MACK DISSOLUTION RATE: MARGIN COMMENTS ON TRANSPORT AND SURFACE REACTION IN SERIES

[1] "m is the blocked fraction"
The resist is a film of polyhydroxystyrene in which some phenol groups carry a blocking group at coating. Let m be the number of blocking groups still attached at a given place, divided by the number attached there at coating. Then m = 1 means that no blocking group has been removed, and m = 0 means that all have been removed. The deblocked fraction is written

x = 1 − m, with 0 ≤ x ≤ 1.

This normalisation has to be stated, because a second fraction is close at hand. If a share b of all phenol groups was blocked at coating, the newly freed share of all phenols is b(1 − m), while the total free share is 1 − bm. The first vanishes at m = 1. The second equals 1 − b there, which is positive for b < 1. The derivation below uses the first. A constant factor bⁿ that comes with it is absorbed in the reaction coefficient kR.

[2] "the premises"
Six premises carry the result.

(P1) Developer base has the fixed concentration D in the bulk liquid and the concentration Ds at the resist surface.
(P2) The flux of base to the surface is kD(D − Ds). It counts amount per area and time, in the frame of the moving surface.
(P3) The surface reaction consumes base at the rate kR Ds xⁿ per area, first order in Ds and of order n > 0 in x.
(P4) The surface concentration is steady.
(P5) Each unit amount of base consumed removes the same resist volume v, whatever the value of m.
(P6) A further removal process acts in parallel and adds a constant rate Rmin ≥ 0.

The quantities D, kD, kR and v are positive and do not depend on m. Since x is a pure number, kD and kR both have the unit of a velocity, and their ratio is a pure number.

[3] "where the power n comes from"
For integer n, the form of P3 follows from a simple picture. Divide the surface into patches, each with n groups that were blocked at coating. Suppose that a patch reacts if all n of its groups are deblocked, and that the groups are deblocked independently, each with probability x. The probability that all n are deblocked is the product of n equal factors:

x · x · … · x = xⁿ.

The share of reactive patches is therefore xⁿ. If each reactive patch consumes base in proportion to Ds, the rate per area is kR Ds xⁿ. For an n that is not an integer, the counting argument gives nothing, and P3 stands as a rate law in its own right. The algebra that follows is the same in both cases.

[4] "equate the two rates"
The equality of the two rates is a balance, and it can be derived. Let the base near the surface occupy a thin layer of thickness ℓ with the uniform concentration Ds. Base enters by transport and leaves by reaction, so

ℓ dDs/dt = kD(D − Ds) − kR Ds xⁿ.

Collect the terms in Ds:

ℓ dDs/dt = kD D − (kD + kR xⁿ) Ds.

For constant x this is a linear equation with constant coefficients. Its solution from a starting value D0 is

Ds(t) = D∞ + (D0 − D∞) exp(−t/τ),
D∞ = kD D/(kD + kR xⁿ),
τ = ℓ/(kD + kR xⁿ).

The rate constant 1/τ is positive, so every starting value decays to the same D∞. Premise P4 thus amounts to the condition that x at the receding surface changes little during several times τ. Under that condition the left side of the balance is set to zero:

kD(D − Ds) = kR Ds xⁿ. (1)

[5] "solve for the surface concentration"
Expand the left side of (1) and move the term in Ds to the right:

kD D = (kD + kR xⁿ) Ds.

Divide by the bracket, which is positive:

Ds = kD D/(kD + kR xⁿ).

Divide numerator and denominator by kR, and define

a = kD/kR. (2)

The result is

Ds/D = a/(a + xⁿ). (3)

At x = 0 the surface concentration equals the bulk concentration, because nothing is consumed. As x rises, the denominator rises and Ds falls. It stays positive, since a > 0.

[6] "from a flux to a rate in nanometres per second"
The two sides of (1) are amounts per area and time, while a dissolution rate is a length per time. Premise P5 connects them. During a time dt, an area A consumes the amount J A dt, where J is the common value of the two sides of (1). The removed volume is v J A dt. It is also A dz, where dz is the depth by which the surface recedes. Cancel A and divide by dt:

dz/dt = vJ.

Call this series rate Rs. Insert (3) in the reaction side of (1):

Rs = v kR D a xⁿ/(a + xⁿ).

Since kR a = kD by (2),

Rs = v kD D xⁿ/(a + xⁿ). (4)

[7] "where the factor a + 1 comes from"
The factor is a normalisation. Define Rmax as the series rate of fully deblocked resist, at m = 0 and x = 1. Equation (4) gives

Rmax = v kD D/(a + 1),

and therefore v kD D = Rmax(a + 1). Put this in (4):

Rs = Rmax (a + 1)xⁿ/(a + xⁿ). (5)

At x = 1 the fraction (a + 1)xⁿ/(a + xⁿ) equals 1, as the definition requires. The quantity Rmax(a + 1) is the rate that transport alone would allow with Ds = 0. It exceeds Rmax because a > 0.

[8] "in series"
The reciprocal of (4) shows the series connection. Split the fraction (a + xⁿ)/xⁿ into 1 + a/xⁿ:

1/Rs = 1/(v kD D) + a/(v kD D xⁿ).

With a = kD/kR the second term becomes 1/(v kR D xⁿ). Write T = v kD D for the transport rate and S = v kR D for the reaction rate at x = 1 and Ds = D. Then

1/Rs = 1/T + 1/(S xⁿ). (6)

The time needed to remove a unit of depth is the sum of a transport time and a reaction time. From (2), a = T/S. From the definition of Rmax, T = Rmax(a + 1) and S = Rmax(a + 1)/a.

Two limits at fixed Rmax follow from (5). For a → ∞, the ratio (a + 1)/(a + xⁿ) tends to 1, and Rs tends to Rmax xⁿ, which is reaction control. For a → 0 at a fixed x > 0, the ratio tends to 1/xⁿ, and Rs tends to Rmax, which is transport control.

[9] "add Rmin"
Equation (5) gives zero at m = 1. A finite rate there does not follow from the series mechanism, and it enters through P6. Parallel removal rates add, so

R(m) = Rmax (a + 1)(1 − m)ⁿ/(a + (1 − m)ⁿ) + Rmin. (7)

With this convention R(1) = Rmin and R(0) = Rmax + Rmin. If R0 denotes the total rate at m = 0, the value to put in (7) is Rmax = R0 − Rmin. Because Rmin is constant, it drops out of every derivative of R with respect to m.

[10] "the inflection fixes a"
The second derivative is needed. Since x = 1 − m, one derivative with respect to m changes the sign of a derivative with respect to x, and two derivatives restore it. The inflection can therefore be found in x. Let

f(x) = xⁿ/(a + xⁿ).

The quotient rule gives

f′ = [n xⁿ⁻¹(a + xⁿ) − xⁿ n xⁿ⁻¹]/(a + xⁿ)² = a n xⁿ⁻¹/(a + xⁿ)². (8)

Differentiate again and take out the common factor 1/(a + xⁿ)³:

f″ = a n[(n − 1)xⁿ⁻²(a + xⁿ) − 2n x²ⁿ⁻²]/(a + xⁿ)³.

Take out xⁿ⁻² as well. The bracket that remains is (n − 1)a + (n − 1)xⁿ − 2n xⁿ, and its last two terms combine to −(n + 1)xⁿ. Hence

f″ = a n xⁿ⁻²[(n − 1)a − (n + 1)xⁿ]/(a + xⁿ)³. (9)

For x > 0, every factor outside the bracket is positive. The sign of f″ is the sign of the bracket, which vanishes when (n − 1)a = (n + 1)xⁿ. Call the blocked fraction at this point mth. For n > 1,

a = [(n + 1)/(n − 1)](1 − mth)ⁿ. (10)

[11] "why n > 1, and when mth lies in the physical range"
For n > 1 the bracket in (9) is positive at small x and decreases as x rises. It changes sign once, from plus to minus. The zero is thus a true inflection, and the slope f′ has its maximum there. For n ≤ 1 the bracket is negative at every x > 0, and no inflection exists.

The condition n > 1 does not yet place the inflection between m = 0 and m = 1. Solve (10) for the threshold:

mth = 1 − [a(n − 1)/(n + 1)]^(1/n). (11)

Since a > 0, this is below 1. It is above 0 if and only if a < (n + 1)/(n − 1). For a larger a, formula (11) returns a negative mth. That number can still serve as a parameter in (10), but the curve then has no inflection at any attainable blocked fraction.

[12] "what happens at the threshold"
Write xth = 1 − mth. By (10), a + xthⁿ is xthⁿ multiplied by (n + 1)/(n − 1) + 1 = 2n/(n − 1). Three values follow.

The series rate is

Rs(mth) = Rmax(a + 1)(n − 1)/(2n). (12)

The surface concentration, from (3), is

Ds/D = (n + 1)/(2n). (13)

For the slope, insert (10) in (8):

f′ = n[(n + 1)/(n − 1)][(n − 1)/(2n)]²/xth = (n² − 1)/(4n xth).

Multiply by Rmax(a + 1) and restore the sign from x = 1 − m:

dR/dm at mth = −Rmax(a + 1)(n² − 1)/[4n(1 − mth)]. (14)

Equation (13) separates two points that are easily taken for one. Transport and reaction share the resistance in (6) equally when S xⁿ = T, that is, when xⁿ = a and Ds = D/2. At the inflection, Ds/D exceeds 1/2 by 1/(2n). The surface is less depleted there, and the reaction term is the larger of the two resistances. The equal-share point has the larger x and hence the smaller m.

[13] "the threshold becomes a switch for large n"
Hold mth fixed between 0 and 1, and let y = (1 − m)/(1 − mth). With (10), the fraction f becomes

xⁿ/(a + xⁿ) = yⁿ/[(n + 1)/(n − 1) + yⁿ].

As n → ∞, the number (n + 1)/(n − 1) tends to 1. For m > mth we have y < 1, so yⁿ tends to 0 and the fraction tends to 0. For m < mth we have y > 1, so yⁿ grows without bound and the fraction tends to 1. Equation (10) also gives a → 0, so the prefactor a + 1 tends to 1. The series rate therefore approaches Rmax below the threshold and zero above it.

[14] "contrast is a slope of the logarithm"
The inflection marks the steepest rate on a linear axis. Contrast concerns ratios of rates, and ratios are read from the logarithm. Without Rmin, equation (8) gives

d ln Rs/d ln x = x f′/f = n a/(a + xⁿ) = n Ds/D. (15)

The local order of the series rate in x is n multiplied by the relative surface concentration. Depletion of base at the surface lowers the order below n. At the threshold it is (n + 1)/2, by (13).

Now let Rmin > 0, n > 1 and 0 < mth < 1, and let a prime denote d/dx. The logarithmic slope is R′/R, and its derivative is

(R′/R)′ = R″/R − (R′/R)².

For x ≥ xth, R″ is zero or negative and R′ is positive, so the right side is negative. The logarithmic slope therefore still increases when x passes from 1 down to xth and slightly beyond. At x = 0 it is zero, because R′ vanishes there for n > 1 while R = Rmin. Being continuous, it has its maximum at some x between 0 and xth. The steepest logarithmic rate thus lies at a blocked fraction between mth and 1, on the more blocked side of the inflection.

[15] "are Rmax and mth constants of the resist?"
Within the premises, both can depend on the developer conditions. Double D at fixed kD, kR and v. Then T and S both double, their ratio a is unchanged, and so is mth, while Rmax doubles. Double kD instead. Then T doubles and S is unchanged, so a doubles. By (11), 1 − mth is multiplied by 2^(1/n), and the threshold moves to a smaller blocked fraction. The maximum rate Rmax = TS/(T + S) is multiplied by 2(T + S)/(2T + S), a factor between 1 and 2.

A rate curve at one developer condition determines T and S through Rmax and a. It does not determine v, D, kD and kR one by one, because different sets of these four give the same T and S.

[16] "put numbers in"
Take a model polyhydroxystyrene resist exposed at 248 nm and baked. The wavelength does not appear in (7); exposure and bake act on the rate through m. The assumed parameters are Rmax = 100 nm/s, Rmin = 0.1 nm/s, n = 5 and mth = 0.5. The film is 400 nm thick. Its exposed region has m = 0.2 and its dark region has m = 0.9, each uniform through the depth, and dissolution is taken as vertical.

Equation (10) gives

a = [(n + 1)/(n − 1)](1 − mth)ⁿ = 0.0469.

The transport rate is T = Rmax(a + 1) = 105 nm/s, and the reaction rate is S = T/a = 2230 nm/s.

At the threshold, (12) plus Rmin gives R = 42.0 nm/s, and (13) gives Ds/D = 0.600. The slope (14) is −251 nm/s per unit of m. The equal-share point xⁿ = a lies at m = 0.458, below mth. The steepest logarithmic rate lies at m = 0.823, above mth.

The total rate R(m) levels off just below the transport rate T at small m and approaches Rmin at large m, while the rate of the reaction alone at Ds = D, S(1 − m)ⁿ, keeps falling throughout. Both are plotted on a logarithmic axis against the blocked fraction, with Rmax = 100 nm/s, Rmin = 0.1 nm/s, n = 5 and mth = 0.5 held fixed. The reaction curve crosses T at the equal-share point, m = 0.458.

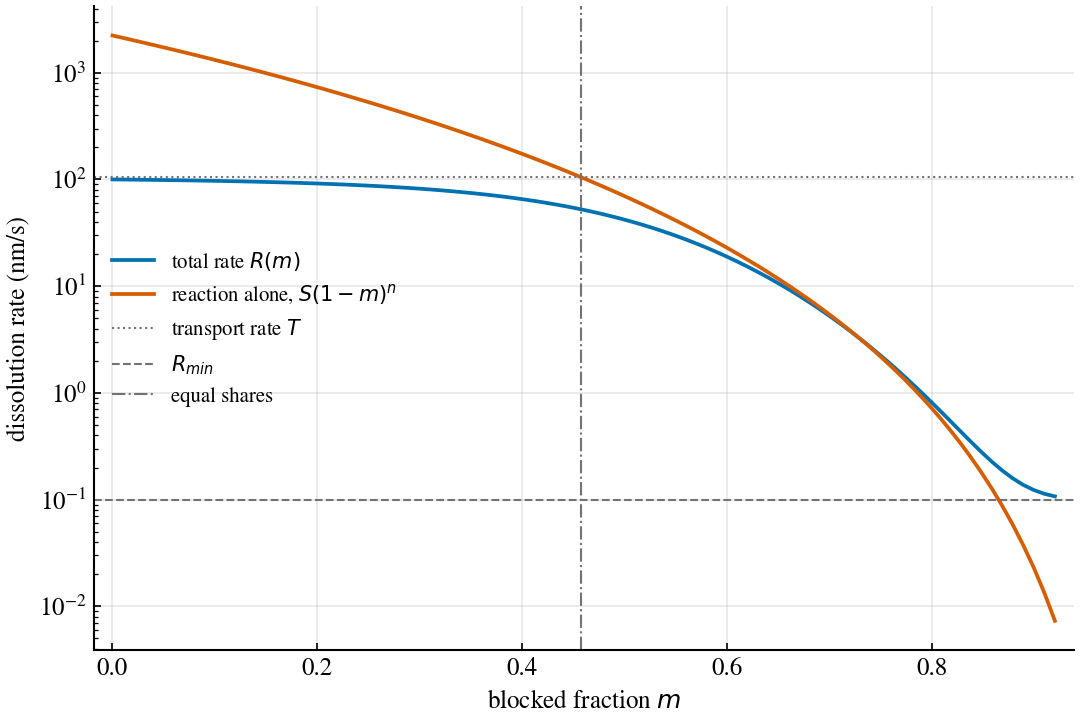

In the exposed region, xⁿ = 0.328 and

R = 91.6 nm/s + 0.1 nm/s = 91.7 nm/s.

In the dark region, xⁿ = 1.00 × 10⁻⁵ and

R = 0.0223 nm/s + 0.1 nm/s = 0.122 nm/s.

The parallel term Rmin supplies the larger part of the dark rate. The ratio of the two total rates is 750.

With m uniform in depth, each rate is constant in time. The exposed region clears in a time equal to its thickness divided by its rate, 4.36 s. During this time the dark region loses 0.534 nm of its thickness. These values belong to the model with the assumed parameters.